# A graded aluminium stop, solved with two slabs

An InGaAs layer is etched down into an InGaAlAs grade that ends in InAlAs. The penetration into the grade first grows in proportion to the overetch time and then bends towards square-root growth. Two uniform slabs suffice to show this, and their clearing times agree with those of the continuous grade. At each **Predict** prompt, write down an answer before reading on.

## 1. Premises

Let $z$ be the depth below the top of the grade. The clock starts when the flat etch front reaches $z=0$, so $t$ is the overetch time.

Write the alloy as $(\mathrm{InGaAs})_{1-x}(\mathrm{InAlAs})_x$. Here $x$ is the mole fraction of the InAlAs component, and the aluminium share of the group-III sites is proportional to $x$. Over a grade of thickness $L$,

$$x=gz,\qquad g=\frac1L,\qquad 0\le z\le L .$$

Let $R_0$ be the etch rate at $x=0$ and $R_1<R_0$ the rate at $x=1$. The model assumes that the removal times of the two components add. The time needed per unit depth, called the slowness here, is then

$$\frac1R=\frac{1-x}{R_0}+\frac{x}{R_1}=\frac{1+bx}{R_0},\qquad b=\frac{R_0}{R_1}-1>0 .$$

The local rate is therefore $R=R_0/(1+bgz)$. Two further premises are that $R_0$ and $b$ stay constant in time, and that the rate depends on the composition at the front alone.

The numerical example is a model system with $L=$ 40 nm, an assumed rate $R_0=$ 1 nm/s and an assumed slowing parameter $b=$ 8. The length

$$\ell=\frac{1}{bg}=\frac Lb$$

is, for $b\ge1$, the depth at which the rate has fallen to $R_0/2$. In the example it is 5 nm.

## 2. The smallest model: two slabs

A single uniform slab has one rate, so its front cannot slow down. Two slabs are the smallest stack in which it can.

Take the upper part of the grade, down to depth $2d\le L$. Replace it by two uniform slabs of thickness $d$, each with the composition that the grade has at the slab's mid-depth:

$$x_1=\frac{gd}{2},\qquad x_2=\frac{3gd}{2}.$$

**Predict 1.** The second slab contains three times as much aluminium as the first. Does it take three times as long to etch?

**Answer.** Multiply each slab's thickness by its slowness. With $\sigma=bgd=d/\ell$,

$$\tau_1=\frac d{R_0}\left(1+\frac\sigma2\right),\qquad
\tau_2=\frac d{R_0}\left(1+\frac{3\sigma}2\right).$$

The ratio of the two times is

$$\rho=\frac{\tau_2}{\tau_1}=\frac{1+3\sigma/2}{1+\sigma/2},\qquad
\frac{d\rho}{d\sigma}=\frac{1}{(1+\sigma/2)^2}>0 .$$

It rises steadily from 1 at $\sigma\to0$ towards 3 at $\sigma\to\infty$. For finite $\sigma$ the second slab takes less than three times as long, because the term 1 in the slowness is common to both slabs.

**Predict 2.** Which growth laws do the two limits of $\rho$ stand for?

**Answer.** If $\rho=1$, the depths $d$ and $2d$ are reached at times in the ratio $1:2$, as in linear growth, $z\propto t$. If $\rho=3$, the times are in the ratio $1:(1+3)=1:4$. Twice the depth then costs four times the time, as in square-root growth, $z\propto\sqrt t$.

The ratio $\rho$ thus measures where the etch stands between the two laws. Three choices of slab thickness in the same grade give:

| $d$ (nm) | $\sigma$ | $\tau_1$ (s) | $\tau_2$ (s) | $\rho$ |
|---:|---:|---:|---:|---:|
| 1 | 0.200 | 1.10 | 1.30 | 1.18 |
| 5 | 1 | 7.50 | 12.5 | 1.67 |
| 20 | 4 | 60 | 140 | 2.33 |

In the last row the two slabs together replace the whole grade. The numbers in Sections 3 and 4 refer to this stack and to the grade it replaces.

## 3. Comparison with the continuous grade

The slab model clears its two interfaces at

$$T_1=\tau_1=\frac d{R_0}\left(1+\frac\sigma2\right),\qquad
T_2=\tau_1+\tau_2=\frac{2d}{R_0}(1+\sigma).$$

**Predict 3.** Does the front in the continuous grade reach $z=d$ and $z=2d$ earlier, later or at the same times?

**Answer.** At the same times. The time to cross an interval is the integral of the slowness over depth. The slowness is linear in $z$, and the mean of a linear function over an interval equals its value at the midpoint. Each slab was given that midpoint value.

For a general depth, separate the variables in $dz/dt=R_0/(1+bgz)$ and integrate from $z=0$ at $t=0$:

$$R_0t=\int_0^z(1+bgz')\,dz'=z+\frac{bg}{2}z^2 .$$

Setting $z=d$ gives $T_1$, and setting $z=2d$ gives $T_2$. To find the depth at a given time, solve the quadratic equation

$$\frac{bg}{2}z^2+z-R_0t=0 .$$

**Predict 4.** Which of its two roots is the penetration?

**Answer.** The product of the roots is $-2R_0t/(bg)<0$, so one root is negative. The penetration is the positive one:

$$\boxed{\,z(t)=\frac{\sqrt{1+2bgR_0t}-1}{bg}\,}\qquad 0\le z\le L .$$

Now compare the numbers. The slab model gives $T_1=$ 60 s and $T_2=$ 200 s. Inserted into the boxed formula, these times return depths of 20 nm and 40 nm, which are $d$ and $2d$.

## 4. Between the interfaces

**Predict 5.** Stop both etches at $t=T_1/2$. Which front is deeper, the one in the slab or the one in the continuous grade?

**Answer.** The slab front moves at constant speed and has reached $d/2$, which is 10 nm. The front in the continuous grade started in material with less aluminium and has reached 13.0 nm.

The lead can be written in closed form as a time. Let the depth be $z=md+u$, where $m=0$ or 1 counts the cleared slabs and $0\le u\le d$. The slab model reaches this depth at

$$t_{\rm slab}=\frac1{R_0}\left[md+\frac{bg}{2}m^2d^2+u+bg\left(m+\frac12\right)d\,u\right].$$

Subtract the continuous time $t_{\rm grade}=(z+bgz^2/2)/R_0$ at the same depth. The terms containing $m$ cancel:

$$t_{\rm slab}-t_{\rm grade}=\frac{bg}{2R_0}\,u(d-u)\ge0 .$$

The delay vanishes at the interfaces and is the same function of $u$ in both slabs. Its maximum, at $u=d/2$, is $bgd^2/(8R_0)$, or 10 s here.

The front in the continuous grade and the front in the two-slab stack are compared here as penetration against overetch time, with $L=$ 40 nm, $R_0=$ 1 nm/s, $b=$ 8 and $d=$ 20 nm held fixed. The slab front follows two straight segments with a kink at $T_1$, while the front in the grade slows down smoothly. The curves meet at the start, at $T_1$ and at $T_2=$ 200 s, and in between the front in the grade is always the deeper one.

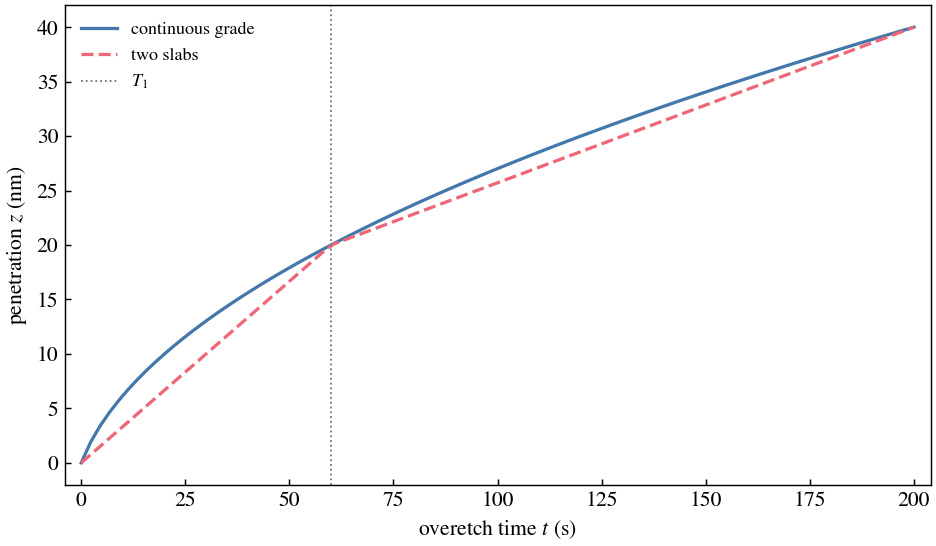

**Predict 6.** Cut each slab into two, again with midpoint compositions. What happens to the old clearing times, and what happens to the largest delay?

**Answer.** The old clearing times stay, because the midpoint argument holds for each new slab as well. The largest delay is proportional to $d^2$ and falls to one quarter. For $N$ slabs of thickness $d$ the sum gives

$$T_N=\sum_{n=1}^{N}\frac d{R_0}\left[1+\sigma\left(n-\frac12\right)\right]=\frac d{R_0}\left(N+\frac{\sigma N^2}{2}\right).$$

This is the continuous relation at $z=Nd$, whatever the number of slabs.

## 5. From linear to square-root growth

The two ends of the boxed formula follow from the size of $2bgR_0t$:

$$z\to R_0t\quad(2bgR_0t\ll1),\qquad
z\to\sqrt{\frac{2R_0t}{bg}}\quad(2bgR_0t\gg1).$$

The second form applies to a grade long enough that the front is still inside it, which requires $b\gg1$.

To follow the change between these ends, define the local exponent $p=d\ln z/d\ln t=(t/z)\,dz/dt$. Insert $t=(z+bgz^2/2)/R_0$ and the local rate:

$$p=\frac{1+bgz/2}{1+bgz}=\frac12+\frac{1}{2(1+bgz)} .$$

**Predict 7.** What is $p$ at $z=\ell$, and does $p$ reach $1/2$ at the end of the grade?

**Answer.** At $z=\ell$, which lies within the grade for $b\ge1$, the product $bgz$ equals 1, so $p=3/4$, halfway between the two laws. At $z=L$ it equals $b$, and $p$ is 0.556 in the example. The last term of $p$ is positive at every finite depth, so $p$ stays above $1/2$.

**Predict 8.** You double the overetch time. Between which limits does the penetration grow, if the front remains in the grade?

**Answer.** For $t>0$ the exponent lies between $1/2$ and 1, so the factor lies between $\sqrt2$ and 2. In the example, going from 100 s to 200 s takes the front from 27.0 nm to 40 nm, a factor of 1.48.

## 6. Two problems with solutions

**Problem 1.** A colleague averages the local rate over the depth of the grade and divides $L$ by this average. Is the resulting crossing time right?

**Solution.** The depth-averaged rate is

$$\bar R=\int_0^1\frac{R_0}{1+bx}\,dx=\frac{R_0\ln(1+b)}{b},$$

which gives $L/\bar R=$ 146 s. The crossing time of the model is

$$t_L=\frac L{R_0}\left(1+\frac b2\right),$$

or 200 s. The colleague's value is too short. Times add along the depth, so the quantity to average is the slowness $1/R$.

**Problem 2.** In a second model grade of the same thickness $L$, the front reaches $d=L/2$ after $T_1=$ 50 s and $2d=L$ after $T_2=$ 150 s. These are made-up readings. Find $R_0$ and $b$.

**Solution.** Form the two combinations that isolate the unknowns:

$$4T_1-T_2=\frac{2d}{R_0},\qquad T_2-2T_1=\frac{\sigma d}{R_0}.$$

Hence

$$R_0=\frac{2d}{4T_1-T_2},\qquad
\sigma=\frac{2(T_2-2T_1)}{4T_1-T_2},\qquad b=\frac{\sigma L}{d}=2\sigma .$$

The readings give $R_0=$ 0.800 nm/s and $b=$ 4. Positive values of both parameters require $2T_1<T_2<4T_1$. These bounds are again the linear and the square-root law. Because the slab stack and the continuous grade share both clearing times, the same two formulas serve for either structure.